# Contact radius and pull-off force of an adhesive sphere

**Student:** For a copper asperity pressed on a copper pad, you claim that adhesion enlarges the contact, yet the force needed to pull it off contains no elastic modulus. Elastic energy is half of the problem. How can the modulus vanish?

**Lecturer:** Let the derivation decide. These are the premises.

1. A sphere of radius $R$ touches a flat. The contact circle has radius $a\ll R$, so the sphere's profile is $r^2/(2R)$ and each body responds as a half-space.
2. Both bodies are isotropic and linearly elastic, and the contact is frictionless. Their combined modulus $E^*$ obeys
$$\frac1{E^*}=\frac{1-\nu_1^2}{E_1}+\frac{1-\nu_2^2}{E_2}.$$
3. Joining a unit area of the surfaces releases the energy $W>0$. No forces act across the gap outside the circle.
4. The load $P$ is positive in compression, and the approach $\delta$ of distant points is positive when the bodies move together.

From elasticity I take Boussinesq's flat-punch solution, which holds under premises 1 and 2. A uniform approach $s$ over a circle of radius $a$ requires the force $2E^*as$. Outside the circle the combined surface displacement is $\frac{2}{\pi}s\arcsin(a/r)$.

**Student:** A sphere isn't a flat punch.

**Lecturer:** Build it from flat punches. Let the contact radius $b$ grow from 0 to $a$, and at each stage add a punch increment $d\delta$ of radius $b$. Try $\delta_H(b)=b^2/R$. A point at $r<a$ receives the outside displacement while $b<r$, and the full increment afterwards:
$$u(r)=\int_0^r\frac2\pi\arcsin\!\left(\frac br\right)\frac{2b}{R}\,db+\frac{a^2-r^2}{R}.$$
With $t=b/r$ and $\int_0^1 t\arcsin t\,dt=\pi/8$, the integral is $r^2/(2R)$. Hence
$$u(r)=\frac{a^2}{R}-\frac{r^2}{2R},$$
which is the displacement that the sphere's profile demands. The force is
$$P_1=\int_0^a 2E^*b\,\frac{2b}{R}\,db=\frac{4E^*a^3}{3R}.$$
This is the Hertz state, reached without adhesion.

## The energy

**Student:** With adhesion, $a$ and $\delta$ needn't obey $\delta=a^2/R$.

**Lecturer:** Right, so treat them as independent. From the Hertz state, hold the circle joined and shift the bodies by
$$s=\delta-\frac{a^2}{R}.$$
The added displacement is uniform over the circle, so it is a flat-punch displacement and the force becomes $P_1+2E^*as$. The displacement inside the circle and the absence of traction outside fix the elastic state, so this path gives the energy for any pair $(a,\delta)$.

The first stage stores
$$\int_0^a\frac{4E^*b^3}{3R}\,\frac{2b}{R}\,db=\frac{8E^*a^5}{15R^2}.$$
The second adds $P_1s+E^*as^2$. Inserting $s$ and collecting powers of $\delta$,
$$U=E^*\left(a\delta^2-\frac{2a^3\delta}{3R}+\frac{a^5}{5R^2}\right).$$

**Student:** Then minimise $U-\pi a^2W$ and finish.

**Lecturer:** At fixed load the loading device also exchanges energy. The quantity to minimise is
$$\Pi(a,\delta)=U-\pi a^2W-P\delta.$$
Its two stationarity conditions are
$$\frac{\partial\Pi}{\partial\delta}=2E^*\left(a\delta-\frac{a^3}{3R}\right)-P=0,$$
$$\frac{\partial\Pi}{\partial a}=E^*\left(\delta-\frac{a^2}{R}\right)^2-2\pi aW=0.$$
The first repeats the force balance $P=P_1+2E^*as$. The second gives $s=\pm\sqrt{2\pi aW/E^*}$.

## Choosing the sign

**Student:** You'll now pick the minus sign because it gives the answer you want.

**Lecturer:** The second derivative picks it:
$$\frac{\partial^2\Pi}{\partial a^2}=-\frac{4E^*as}{R}-2\pi W.$$
For $s>0$ this is negative, so that point is no minimum. Therefore $s=-\sigma$ with $\sigma=\sqrt{2\pi aW/E^*}$, and
$$P=\frac{4E^*a^3}{3R}-\sqrt{8\pi WE^*a^3}.$$

**Student:** One negative second derivative rules out a minimum, but a positive one doesn't prove it. There are two variables.

**Lecturer:** So test the determinant as well. The other second derivatives are $\Pi_{\delta\delta}=2E^*a>0$ and $\Pi_{a\delta}=-2E^*\sigma$. Using $2\pi aW=E^*\sigma^2$,
$$\Pi_{aa}\Pi_{\delta\delta}-\Pi_{a\delta}^2=2E^{*2}\sigma\left(\frac{4a^2}{R}-3\sigma\right).$$
A positive determinant, together with $\Pi_{\delta\delta}>0$, gives a local minimum. The condition is $\sigma<4a^2/(3R)$. Keep it for the next step.

## Solving for the radius

**Student:** The load equation contains both $a^3$ and its square root. How do you invert it?

**Lecturer:** Set $y=\sqrt{P_1}>0$ and $c=\sqrt{6\pi WR}$. Since $8\pi WE^*a^3=6\pi WR\,P_1$, the load equation is
$$P=y^2-cy,\qquad y=\frac{c\pm\sqrt{c^2+4P}}{2}.$$

**Student:** Two roots again.

**Lecturer:** Multiply the stability condition by $2E^*a$. Its left side becomes $2E^*a\sigma=cy$, and its right side becomes $2P_1=2y^2$. Stability thus requires $y>c/2$, which selects the plus sign. Squaring that root gives
$$P_1=y^2=P+\frac{c^2}{2}+\sqrt{\frac{c^4}{4}+c^2P}.$$
Insert $c^2=6\pi WR$ and $P_1=4E^*a^3/(3R)$:
$$\boxed{a^3=\frac{3R}{4E^*}\left[P+3\pi WR+\sqrt{6\pi WRP+(3\pi WR)^2}\right]}$$
Setting $W=0$ returns the Hertz relation $a^3=3RP/(4E^*)$ for $P>0$.

## Pull-off

**Student:** Now pull. I expect the circle to shrink smoothly to a point.

**Lecturer:** Complete the square:
$$P=\left(y-\frac c2\right)^2-\frac{c^2}{4}.$$
No joined equilibrium exists for $P<-c^2/4$. As the load is lowered to that value, the stable root reaches $y=c/2$, where its stability ends. The tensile force at load-controlled pull-off is therefore
$$\boxed{F_{\mathrm{po}}=\frac{c^2}{4}=\frac{3}{2}\pi WR}$$
At that moment $P_1=c^2/4$, so the radius is finite:
$$a_{\mathrm{po}}^3=\frac{9\pi WR^2}{8E^*}.$$
At zero load $y=c$, so $P_1$ is four times as large. The circle thus shrinks from its zero-load radius by the factor $4^{-1/3}$ and then separates.

**Student:** And the modulus?

**Lecturer:** It enters the load equation through $P_1$ alone, while $c$ contains $W$ and $R$. Changing $E^*$ changes the radius that belongs to a given $P_1$, but it leaves the minimum of $y^2-cy$ untouched. Doubling $E^*$ at fixed $W$ and $R$ reduces $a_{\mathrm{po}}$ by the factor $2^{-1/3}$ and keeps $F_{\mathrm{po}}$.

## A copper asperity on copper

**Student:** Give me numbers for an asperity of radius 2000 nm on a flat copper pad.

**Lecturer:** The compiled room-temperature constants listed by D. N. Blaschke are $C_{11}=$ 168.3 GPa, $C_{12}=$ 121.2 GPa and $C_{44}=$ 75.7 GPa. I model both bodies as isotropic, with Voigt-averaged bulk and shear moduli
$$\kappa=\frac{C_{11}+2C_{12}}{3},\qquad G=\frac{C_{11}-C_{12}+3C_{44}}{5}.$$
These are 137 GPa and 54.8 GPa. For two equal bodies $E^*=E/[2(1-\nu^2)]$. With $E=9\kappa G/(3\kappa+G)$ and $\nu=(3\kappa-2G)/[2(3\kappa+G)]$ this becomes
$$E^*=\frac{2G(3\kappa+G)}{3\kappa+4G},$$
or 81.0 GPa.

**Student:** None of those constants gives $W$.

**Lecturer:** So I assume $W=$ 1 J/m² for the model interface. Let the compressive load be 10⁻⁵ N. The results are:

| Quantity | Value |
|---|---|
| Contact radius under this load | 101 nm |
| Hertz radius under this load, $W=0$ | 57.0 nm |
| Contact radius at pull-off | 55.9 nm |
| Pull-off force | 9.42 × 10⁻⁶ N |

The loaded radius is 0.0506 of $R$, below one tenth, in keeping with premise 1. The contact radii and the force belong to this elastic model with its assumed $W$. The force follows from $W$ and $R$ without using any of the three elastic constants.

The plot below shows the equilibrium load against the contact radius at $R=$ 2000 nm and $W=$ 1 J/m², for the copper value $E^*=$ 81.0 GPa and for twice that modulus. Doubling $E^*$ moves the minimum to a smaller radius but leaves its depth at $-F_{\mathrm{po}}$. On each curve only the part to the right of the minimum is stable under a fixed load.

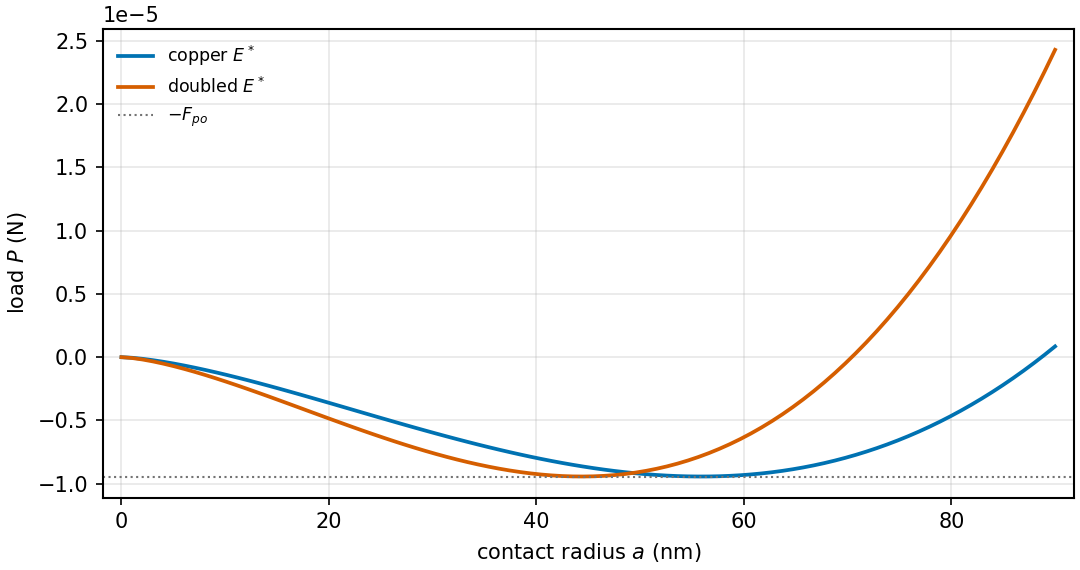

